# Finding ethane's missing coupling

How much energy a CH donor gains from a vicinal CH antibond depends on the reference orbital. Let donor $a$ and acceptor $b$ have overlap $s$, gap $\Delta$ and coupling $\beta$ (independent of the energy zero). If the reference is $a-tsb$, a fixed one-electron operator gives, to leading order, $D=-2(\beta-ts\Delta)^2/\Delta$. Here $t=0$ leaves the donor untouched and $t=1/2$ is symmetric orthogonalization. The diamonds are second-order pair energies for staggered ethane, RHF/STO-3G.

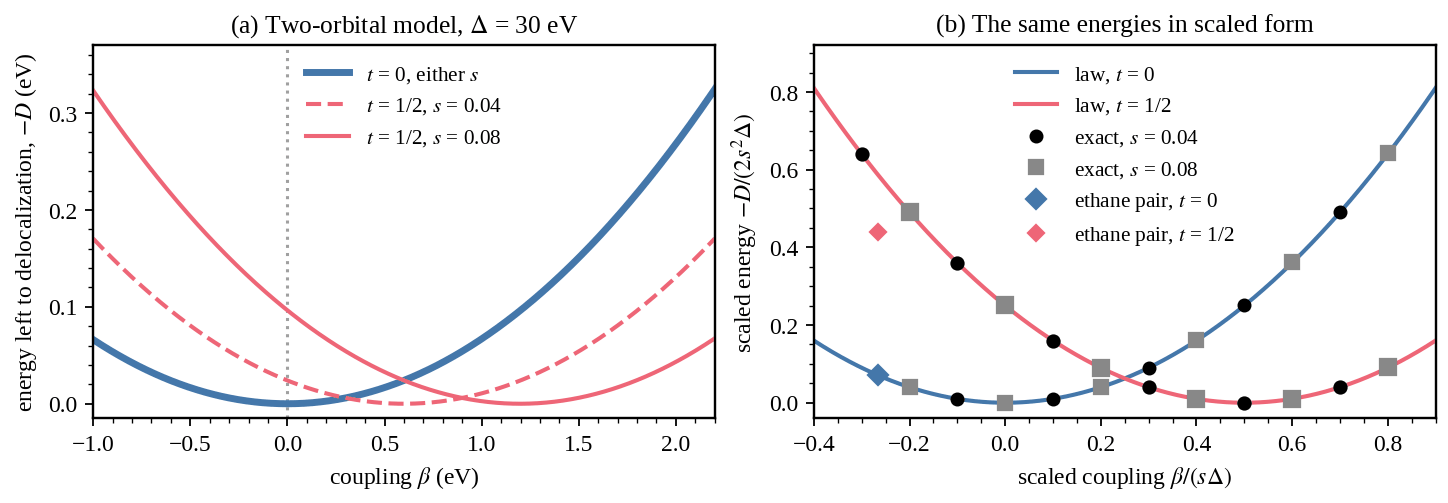

In panel (b), the square root of a point's height should equal its horizontal distance from the minimum of its curve. The blue diamond obeys this by construction. For the salmon diamond, the root falls short by about 0.1. With $s\Delta=2.7$ eV, that is roughly 0.3 eV of missing coupling. The grey squares, at nearly ethane's overlap, stay on the curve, so finite $s$ in a two-orbital problem is not the cause. Two suspects remain: the Fock operator's response to the tail, and the other orbitals of the methyl groups.

## Three candidate runs

**Freeze the Fock operator.** Keep the $t=0$ operator and recompute the $t=1/2$ pair. If the diamond rises to the salmon curve, operator response is responsible; if it stays put, the other orbitals are. This is best for assigning the cause.

**Scan $t$ self-consistently.** This is best for converting energies between reference conventions. It is weak on cause: the law and a first-order operator response both make the root linear in $t$, so a reduced slope fits either a response or a multi-orbital correction.

**Stretch the C–C bond moderately.** This is best for finding the order of the error. As $s$ falls, a first-order response leaves a finite shortfall on the scaled axes, while higher-order overlap terms fade.

## Order of work

Run the frozen operator first: it needs no new self-consistent cycle and its two outcomes are far apart on the plot. If the diamond stops partway, stretch the bond next. Save the scan for when intermediate references are needed.